# Where the film stress changes sign: reversal pressure in sputtering

**Student:** A sputtered film can be compressive at one gas pressure and tensile at another. What has to be assumed before a single pressure for the change of sign can be written down?

**Lecturer:** Four premises, with tensile stress counted positive and compressive stress negative.

1. The gas is ideal and uniform, with pressure $p$ and temperature $T$. Its atoms are treated as being at rest when a fast particle hits them.
2. Fast particles leave the target region with energy $E_0$ and travel a path of length $d$, the throw, to the film. They lose energy to the gas in many small steps, described by an energy-loss cross-section $s$ that does not depend on energy.
3. Particles arriving with energy $E$ peen the film and add a compressive stress of magnitude $A\sqrt{E}$.
4. Film growth adds a tensile stress $\sigma_T>0$, and the two contributions add.

The quantities $E_0$, $s$, $d$, $T$, $A$ and $\sigma_T$ are held fixed while $p$ changes. Each film is deposited at one constant pressure.

## Energy on arrival

**Student:** What exactly is $s$? A collision cross-section tells me how often particles collide, and that is not yet an energy loss.

**Lecturer:** Let $q$ be the collision cross-section and let each collision remove a fraction $f$ of the particle's current energy. In a gas of number density $n$, a path element $dx$ contains $nq\,dx$ collisions on average. Each one removes $fE$, so

$$dE=-nq\,fE\,dx=-nsE\,dx,\qquad s=qf .$$

The cross-section $s$ therefore combines how often collisions happen with how much energy each one takes. Separating the variables and integrating from the start of the path to the film gives

$$\int_{E_0}^{E}\frac{dE'}{E'}=-ns\int_0^d dx
\quad\Longrightarrow\quad
\ln\frac{E}{E_0}=-nsd .$$

The ideal gas law supplies $n=p/(k_BT)$, hence

$$E(p)=E_0\exp\left(-\frac{p\,s\,d}{k_BT}\right).$$

**Student:** You replaced random collisions by a smooth loss. Two particles crossing the same gas can have different numbers of collisions. Why may I use one energy for all of them?

**Lecturer:** Because premise 2 takes the limit of small steps, and the spread vanishes in that limit. Let the collisions be independent. The number $N$ of collisions along the path then has a Poisson distribution with mean $\mu=nqd=nsd/f$, and after $N$ collisions the energy is $E_0(1-f)^N$. For any power $m>0$,

$$\langle E^m\rangle
=E_0^m\sum_{N=0}^{\infty}e^{-\mu}\frac{\mu^N}{N!}(1-f)^{mN}
=E_0^m\exp\left\{-\mu\left[1-(1-f)^m\right]\right\},$$

where the sum is the exponential series in $\mu(1-f)^m$.

For $m=1$ the bracket equals $f$, and $\langle E\rangle=E_0e^{-nsd}$ for every $f$ between 0 and 1. For $m=2$ the bracket equals $f(2-f)$, so the variance is

$$\langle E^2\rangle-\langle E\rangle^2
=E_0^2e^{-2nsd}\left(e^{f\,nsd}-1\right).$$

Now let $f\to0$ while $s=qf$ stays fixed. The variance goes to zero, and every particle arrives with the energy found from the differential equation.

## The balance of stresses

**Student:** Then the peening stress should fall with the same exponential as the energy. Where does a factor of two come from?

**Lecturer:** From the square root in premise 3. Taking the root of the energy halves the exponent:

$$A\sqrt{E(p)}=A\sqrt{E_0}\,\exp\left(-\frac{p\,s\,d}{2k_BT}\right).$$

With the sign convention, the total stress is

$$\sigma(p)=\sigma_T-A\sqrt{E_0}\,\exp\left(-\frac{p\,s\,d}{2k_BT}\right).$$

The reversal pressure $p^*$ is where $\sigma(p^*)=0$:

$$\exp\left(-\frac{p^*sd}{2k_BT}\right)=\frac{\sigma_T}{A\sqrt{E_0}} .$$

Both sides are positive, so logarithms may be taken. Multiplying by $-2k_BT/(sd)$ then gives

$$\boxed{\,p^*=\frac{2k_BT}{s\,d}\,\ln\frac{A\sqrt{E_0}}{\sigma_T}\,},\qquad A\sqrt{E_0}>\sigma_T .$$

**Student:** A zero of the stress need not be a change of sign. It could touch zero and turn back, or cross again at a higher pressure.

**Lecturer:** The derivative rules out both:

$$\frac{d\sigma}{dp}=\frac{sd}{2k_BT}\,A\sqrt{E_0}\,\exp\left(-\frac{p\,s\,d}{2k_BT}\right)>0 .$$

The stress rises strictly with pressure, so it has at most one zero. It starts at $\sigma(0)=\sigma_T-A\sqrt{E_0}$, which is negative under the stated condition, and tends to $\sigma_T>0$ as $p\to\infty$. By continuity there is one zero at a positive pressure. Below it the film is compressive, and above it the film is tensile.

**Student:** And if the condition fails?

**Lecturer:** If $A\sqrt{E_0}=\sigma_T$, the zero lies at $p=0$ and the film is tensile at every positive pressure. If $A\sqrt{E_0}<\sigma_T$, the stress is already tensile at $p=0$ and increases from there. The logarithm is then negative, and no reversal occurs at a physical pressure.

**Student:** Can I check the factor of two without taking the root of an exponential?

**Lecturer:** Work with energy. At reversal $A\sqrt{E^*}=\sigma_T$, so the arrival energy must be

$$E^*=\left(\frac{\sigma_T}{A}\right)^2 .$$

The gas has to bring the energy from $E_0$ down to $E^*$. The energy law demands

$$\frac{p^*sd}{k_BT}=\ln\frac{E_0}{E^*}
=\ln\frac{A^2E_0}{\sigma_T^2}
=2\ln\frac{A\sqrt{E_0}}{\sigma_T},$$

which is the boxed result again. The energy $E^*$ contains neither the throw nor the gas temperature. Those two set the pressure needed to reach it.

## Objections to the premises

**Student:** Suppose the collisions are not small steps. If each particle contributes to the stress in proportion to the root of its own energy, you need the mean of the root, not the root of the mean.

**Lecturer:** Then premise 3 becomes a compressive stress of magnitude $A\langle\sqrt E\rangle$, and the Poisson result with $m=1/2$ applies. Since

$$\frac{1-\sqrt{1-f}}{f}=\frac{1}{1+\sqrt{1-f}},$$

we get

$$\langle\sqrt E\rangle=\sqrt{E_0}\,
\exp\left(-\frac{nsd}{1+\sqrt{1-f}}\right).$$

Setting $A\langle\sqrt E\rangle=\sigma_T$ and solving for the pressure gives

$$p_f^*=\frac{k_BT}{sd}\left(1+\sqrt{1-f}\right)\ln\frac{A\sqrt{E_0}}{\sigma_T}
=\frac{1+\sqrt{1-f}}{2}\,p^* .$$

For $0<f<1$ this lies between $p^*/2$ and $p^*$, at the same $s$. As $f\to0$ it returns to $p^*$. If the stress is instead set by the mean energy, as $A\sqrt{\langle E\rangle}$, the boxed result holds for every such $f$, because $\langle E\rangle=E_0e^{-nsd}$ did not need the limit.

**Student:** Which temperature goes into the formula if the gas is hot near the target and cooler near the film?

**Lecturer:** Relax the uniform temperature in premise 1 but keep the pressure uniform. The density is now $n(x)=p/[k_BT(x)]$, and the energy integral becomes

$$\ln\frac{E}{E_0}=-\frac{ps}{k_B}\int_0^d\frac{dx}{T(x)}
=-\frac{psd}{k_BT_h},\qquad
\frac1{T_h}=\frac1d\int_0^d\frac{dx}{T(x)} .$$

So $T$ is replaced by the harmonic mean $T_h$ along the path. For a linear profile between different end temperatures $T_1$ and $T_2$, the integral gives

$$T_h=\frac{T_2-T_1}{\ln(T_2/T_1)} .$$

**Student:** If I move the substrate farther away, does the reversal pressure rise or fall?

**Lecturer:** It falls. With the other parameters fixed,

$$p^*d=\frac{2k_BT}{s}\ln\frac{A\sqrt{E_0}}{\sigma_T}$$

is constant, so doubling the throw halves $p^*$. The longer path supplies the same number of gas atoms per unit area at a lower density.

**Student:** What if my value of $A$ is wrong by a factor of two?

**Lecturer:** Doubling $A$ adds

$$\Delta p^*=\frac{2k_BT}{sd}\ln2$$

to the reversal pressure. The shift does not depend on $A$, $E_0$ or $\sigma_T$. Whether it is a large fraction of $p^*$ depends on the logarithm already present: the relative shift is $\ln2/\ln(A\sqrt{E_0}/\sigma_T)$.

**Student:** How sharply does the stress pass through zero?

**Lecturer:** Put the reversal condition into the derivative. The product $A\sqrt{E_0}\exp[-p^*sd/(2k_BT)]$ equals $\sigma_T$, so

$$\left.\frac{d\sigma}{dp}\right|_{p^*}=\frac{\sigma_T\,sd}{2k_BT}.$$

The stress away from reversal also has a compact form. At $p=\lambda p^*$,

$$\sigma(\lambda p^*)=\sigma_T\left[1-\left(\frac{A\sqrt{E_0}}{\sigma_T}\right)^{1-\lambda}\right],$$

because the exponential at $\lambda p^*$ is the power $\lambda$ of its value at $p^*$.

## Chromium sputtered in argon

**Student:** Put numbers in for chromium sputtered in argon at a throw of 100 mm.

**Lecturer:** Take a model of that deposition in which the fast particles are sputtered chromium atoms. The gas temperature is set to 400 K. The remaining parameters are assumed: a starting energy $E_0$ of 10 eV, an energy-loss cross-section $s$ of 0.1 nm$^2$, a tensile stress $\sigma_T$ of 500 MPa, and a peening stress without gas losses, $A\sqrt{E_0}$, of 1500 MPa. The last assumption fixes

$$A=\frac{A\sqrt{E_0}}{\sqrt{E_0}},$$

which is 474 MPa per square root of an electronvolt.

First check the condition for reversal. The ratio $A\sqrt{E_0}/\sigma_T$ is 3, which exceeds 1, and its logarithm is 1.10. The pressure scale $2k_BT/(sd)$ is 1.10 Pa. Their product is the reversal pressure:

**$p^*$ = 1.21 Pa.**

**Student:** Show me that the energy and the signs agree with that.

**Lecturer:** At $p^*$ the energy law gives an arrival energy of 1.11 eV, and $(\sigma_T/A)^2$ gives the same value. The mean thermal energy of a gas atom, $3k_BT/2$, is 0.0517 eV. That is less than a tenth of the arrival energy, which is the sense in which the gas atoms count as being at rest here.

The stress on either side follows from $\sigma(p)$:

| Pressure | Value (Pa) | Stress (MPa) | State |
|---|---:|---:|---|
| half of $p^*$ | 0.607 | −366 | compressive |
| $p^*$ | 1.21 | zero | reversal |
| twice $p^*$ | 2.43 | 333 | tensile |

At the crossing the slope is 453 MPa of stress per pascal of gas pressure. Doubling $A$ alone would raise the reversal pressure by 0.766 Pa. These values belong to the model with its assumed parameters. For that model, a chromium film deposited below 1.21 Pa is compressive, and one deposited above it is tensile.

At what pressure does the film stress change sign, and how does the throw move that point? The plot shows $\sigma(p)$ for throws of 50 mm, 100 mm and 200 mm, with $T$ = 400 K, $s$ = 0.1 nm$^2$, $\sigma_T$ = 500 MPa and $A\sqrt{E_0}$ = 1500 MPa held fixed. All three curves start at the same compressive stress and rise through zero once, and each doubling of the throw halves the pressure at which they cross.

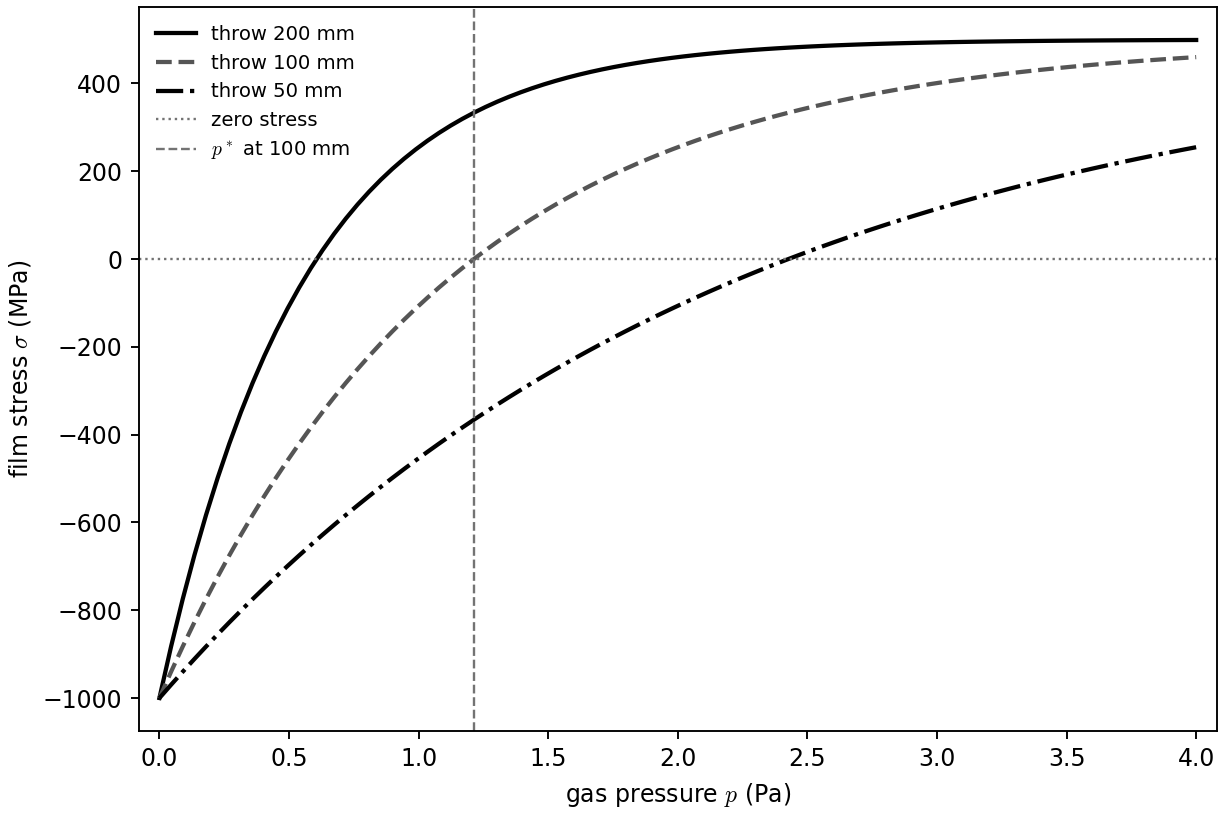

